# Hot edge of a wafer overhanging its cooled clamp

## Result

A flat wafer of thickness $d$ and thermal conductivity $k$ absorbs a uniform heat flux $q$ on its front face. Its back face is cooled with coefficient $h$ up to a straight clamp edge, beyond which the wafer projects by a length $L$ without cooling. In the steady state the rim lies above the coolant temperature by

$$
\theta_{\rm edge}=\frac{q}{h}+\frac{qL}{\sqrt{hkd}}+\frac{qL^2}{2kd}.
$$

With the spreading length $\lambda=\sqrt{kd/h}$ and the ratio $\ell=L/\lambda$, the same result reads

$$
\theta_{\rm edge}=\frac{q}{h}\left(1+\ell+\frac{\ell^2}{2}\right).
$$

The first term is the rise of the cooled region far from the clamp edge. The second is the extra rise at the clamp edge, caused by the heat that the overhang sends into the cooled region. The third is the rise along the overhang itself.

## Premises and conventions

The coordinate $x$ runs outward, at right angles to the rim. The cooled region is $x<0$, the clamp edge is $x=0$, and the rim is $x=L$. The coordinate $z$ runs from the front face, $z=0$, to the back face, $z=d$. The coolant temperature $T_{\rm c}$ is uniform. The symbol $\theta(x)$ denotes $T-T_{\rm c}$ averaged over the thickness.

1. The temperature is steady, and $k$, $h$ and $q$ are constants.
2. The flux $q$ is the absorbed power per unit area of the front face, and it falls on the cooled region and the overhang alike.
3. The back face gives up the flux $h(T-T_{\rm c})$ for $x<0$ and no heat for $0<x<L$.
4. The rim face passes no heat, and radiation is neglected.
5. The wafer is thin: in the cooling law, the back-face temperature is replaced by the average over the thickness.
6. The rim is treated as straight, so that the temperature does not vary along it.
7. The cooled region is wide: it is treated as extending to $x\to-\infty$, where $\theta$ remains bounded.

Premises 6 and 7 are relaxed in later sections.

## Proof

### Step 1: reduction to one dimension

Inside the wafer, steady conduction obeys

$$
\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial z^2}=0.
$$

Integration over $z$ from $0$ to $d$, followed by multiplication by $k$, gives

$$
kd\,\frac{d^2\theta}{dx^2}
+k\left.\frac{\partial T}{\partial z}\right|_{z=d}
-k\left.\frac{\partial T}{\partial z}\right|_{z=0}=0.
$$

Heat enters at the front face in the direction of increasing $z$, so Fourier's law gives $-k\,\partial T/\partial z=q$ at $z=0$. At the back face of the cooled region, $-k\,\partial T/\partial z=h(T-T_{\rm c})$. With premise 5 the two regions therefore obey

$$
kd\,\theta''-h\theta+q=0\qquad(x<0),
$$

$$
kd\,\theta''+q=0\qquad(0<x<L).
$$

The second equation does not use premise 5, because the back face of the overhang passes no heat.

The meaning of "thin" can be read from the cooled region far from the clamp edge. There the temperature depends on $z$ alone, and the conduction equation with its two face conditions has the solution

$$
T-T_{\rm c}=\frac{q}{h}+\frac{q(d-z)}{k}.
$$

Its average exceeds its back-face value by $qd/(2k)$. Relative to the back-face rise $q/h$, this difference is $hd/(2k)$. Premise 5 thus requires $hd/(2k)\ll1$ in that region.

### Step 2: the overhang

Integrating the overhang equation once gives $\theta'=-qx/(kd)+C$. Since the rim passes no heat, $\theta'(L)=0$, which fixes $C=qL/(kd)$. Hence

$$
\theta'(x)=\frac{q(L-x)}{kd}\qquad(0\le x\le L).
$$

This is also a heat balance. Per unit length of rim, the heat flowing inward through a section at $x$ is $kd\,\theta'(x)$, and it equals the power $q(L-x)$ absorbed between that section and the rim.

A second integration from $0$ to $x$ gives

$$
\theta(x)=\theta(0)+\frac{q}{kd}\left(Lx-\frac{x^2}{2}\right).
$$

At the rim this becomes

$$
\theta_{\rm edge}=\theta(0)+\frac{qL^2}{2kd}.
$$

It remains to find the clamp-edge rise $\theta(0)$.

### Step 3: the cooled region

Division of the cooled-region equation by $h$ gives

$$
\lambda^2\theta''-\theta+\frac{q}{h}=0,\qquad \lambda=\sqrt{\frac{kd}{h}}.
$$

The constant $q/h$ is a particular solution. The homogeneous equation has the independent solutions $e^{x/\lambda}$ and $e^{-x/\lambda}$. The general solution is therefore

$$
\theta(x)=\frac{q}{h}+A e^{x/\lambda}+B e^{-x/\lambda}.
$$

As $x\to-\infty$ the last exponential grows without bound, so premise 7 requires $B=0$. The value and slope at the clamp edge are then

$$
\theta(0)=\frac{q}{h}+A,\qquad \theta'(0^-)=\frac{A}{\lambda}.
$$

### Step 4: matching at the clamp edge

The temperature is continuous at $x=0$. The slope is continuous as well: the heat exchanged through the faces of a strip around $x=0$ vanishes as the strip width tends to zero, so the conducted heat entering the strip must equal that leaving it. Equating the slopes from Steps 2 and 3 gives

$$
\frac{A}{\lambda}=\frac{qL}{kd},
$$

and hence

$$
A=\frac{qL\lambda}{kd}=\frac{qL}{\sqrt{hkd}}.
$$

Insertion of $\theta(0)=q/h+A$ into the rim result of Step 2 yields

$$
\theta_{\rm edge}=\frac{q}{h}+\frac{qL}{\sqrt{hkd}}+\frac{qL^2}{2kd},
$$

which is the stated result. $\blacksquare$

### Global heat balance

The excess cooling in the clamped region, beyond the uniform value $q$, is

$$
\int_{-\infty}^{0}h\left(\theta-\frac{q}{h}\right)dx
=hA\lambda=qL.
$$

It equals the whole power absorbed by the overhang, per unit length of rim. The solution therefore conserves energy.

## Consequence: overhang for a chosen edge excess

Let $\varepsilon$ be the excess of the rim over the cooled plateau, relative to the plateau rise $q/h$:

$$
\varepsilon=\frac{\theta_{\rm edge}-q/h}{q/h}=\ell+\frac{\ell^2}{2}.
$$

Completing the square gives $(1+\ell)^2=1+2\varepsilon$. Since $\ell$ is positive, the overhang that produces the excess $\varepsilon$ is

$$
L_\varepsilon=\lambda\left(\sqrt{1+2\varepsilon}-1\right).
$$

This length does not depend on $q$, because every term of the rise is proportional to $q$.

## How wide the cooled region must be

Premise 7 is now replaced by a cooled strip of finite width $W$, with no heat flow through its inner end at $x=-W$. The solution of the cooled-region equation with $\theta'(-W)=0$ is

$$
\theta(x)=\frac{q}{h}+D\cosh\frac{x+W}{\lambda}.
$$

The overhang still requires $\theta'(0)=qL/(kd)$, so that

$$
D=\frac{qL\lambda}{kd\,\sinh(W/\lambda)}.
$$

The clamp-edge rise becomes

$$
\theta(0)=\frac{q}{h}+\frac{qL}{\sqrt{hkd}}\coth\frac{W}{\lambda}.
$$

The first and third terms of the edge rise are unchanged, while the second is multiplied by $\coth(W/\lambda)$. Its relative increase is

$$
\delta=\coth\frac{W}{\lambda}-1=\frac{2}{e^{2W/\lambda}-1}.
$$

Solving for the width gives

$$
W_\delta=\frac{\lambda}{2}\ln\left(1+\frac{2}{\delta}\right).
$$

A cooled strip wider than $W_\delta$ changes the second term by a fraction smaller than $\delta$. The required width is thus measured against $\lambda$, and not against $L$.

## Effect of rim curvature

Premises 6 and 7 are now replaced by a circular wafer of radius $R$, cooled over the concentric disc $r<a$ with $a=R-L$. The other premises stand.

In the overhang, the heat flowing inward through the circle of radius $r$ equals the power absorbed outside it:

$$
2\pi r\,kd\,\theta'(r)=q\pi(R^2-r^2),
\qquad
\theta'(r)=\frac{q(R^2-r^2)}{2kdr}.
$$

Integration from $a$ to $R$ gives the rise along the overhang:

$$
\theta(R)-\theta(a)=\frac{q}{2kd}\left[R^2\ln\frac{R}{a}-\frac{R^2-a^2}{2}\right].
$$

In the cooled disc the balance is

$$
\frac{\lambda^2}{r}\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)-\theta+\frac{q}{h}=0.
$$

Its solution finite at the centre is $\theta=q/h+G\,I_0(r/\lambda)$, where $I_n$ is the modified Bessel function of the first kind. Since $I_0'=I_1$, continuity of the slope at $r=a$ requires

$$
\frac{G}{\lambda}I_1\!\left(\frac{a}{\lambda}\right)=\frac{q(R^2-a^2)}{2kda}.
$$

Elimination of $G$ gives the edge rise of the circular wafer:

$$
\theta_{\rm disc}=\frac{q}{h}
+\frac{q\lambda}{kd}\,\frac{R^2-a^2}{2a}\,\frac{I_0(a/\lambda)}{I_1(a/\lambda)}
+\frac{q}{2kd}\left[R^2\ln\frac{R}{a}-\frac{R^2-a^2}{2}\right].
$$

Each of the last two terms exceeds its straight-rim counterpart. For the second term, $R=a+L$ gives

$$
\frac{R^2-a^2}{2a}=L\left(1+\frac{L}{2a}\right)>L.
$$

The integral representation of the Bessel functions gives, for $\xi>0$,

$$
I_0(\xi)-I_1(\xi)=\frac1\pi\int_0^\pi e^{\xi\cos\varphi}(1-\cos\varphi)\,d\varphi>0,
$$

so the Bessel ratio exceeds 1. For the third term, the slope in the overhang can be written as

$$
\theta'(r)=\frac{q(R-r)}{kd}\,\frac{R+r}{2r}.
$$

For $a\le r<R$ the last fraction lies above 1 and does not exceed $1+L/(2a)$. The rise along the overhang therefore lies between $qL^2/(2kd)$ and $(1+L/(2a))$ times that value.

It follows that $\theta_{\rm disc}>\theta_{\rm edge}$ for the same $q$, $h$, $k$, $d$ and $L$. When $a\to\infty$ at fixed $L$ and $\lambda$, the factor $1+L/(2a)$ tends to 1, and so does the Bessel ratio. The circular result then reduces to the straight-rim result. Curvature can thus be neglected when both $L\ll a$ and $\lambda\ll a$.

## Numerical illustration

A silicon wafer is thinned to 200 µm and overhangs its clamp by 2 mm. The cooling coefficient is 200 W/(m² K). The thermal conductivity is the compiled value 130 W/(m K), listed by the Ioffe Institute without a stated temperature, and it is taken as constant. The absorbed flux is an assumed 5000 W/m².

The spreading length is

$$
\lambda=\sqrt{\frac{kd}{h}},
$$

which gives 11.4 mm, and the overhang ratio $\ell=L/\lambda$ is 0.175. The ratio $hd/(2k)$ from Step 1 is 1.54 × 10⁻⁴. The three terms and their sum are:

| Contribution | Formula | Rise (K) |
|---|---|---|
| Cooled plateau | $q/h$ | 25 |
| Extra rise at clamp edge | $qL/\sqrt{hkd}$ | 4.39 |
| Rise along overhang | $qL^2/(2kd)$ | 0.385 |
| Rim above coolant | $\theta_{\rm edge}$ | 29.8 |

The rim is hotter than the cooled plateau by 4.77 K. The larger part of this excess arises in the cooled region next to the clamp edge, and the smaller part along the overhang.

At what overhang does the rise along the overhang become the larger part of the excess? The plot shows the edge rise and its three terms against $L$, with $d=$ 200 µm, $h=$ 200 W/(m² K), $k=$ 130 W/(m K) and $q=$ 5000 W/m² held fixed. The curves of the second and third terms cross at $L=2\lambda$, here 22.8 mm, and beyond it the rise along the overhang is the larger of the two.

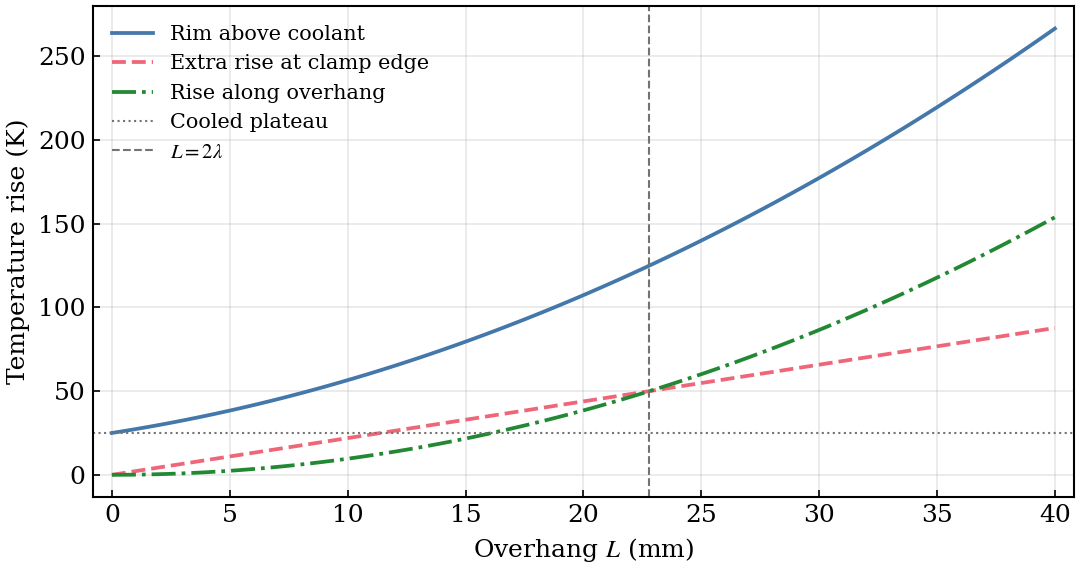

For an edge excess of $\varepsilon=$ 0.1, the formula for $L_\varepsilon$ gives an overhang of 1.09 mm. The present overhang is longer and exceeds that tolerance.

A relative change of $\delta=$ 0.01 in the second term corresponds to a cooled strip of width $W_\delta=$ 30.2 mm. For a circular wafer with an assumed radius of 150 mm, the curved-rim formula gives an edge rise of 30.0 K. In this model, the straight-rim result is therefore low by 0.212 K.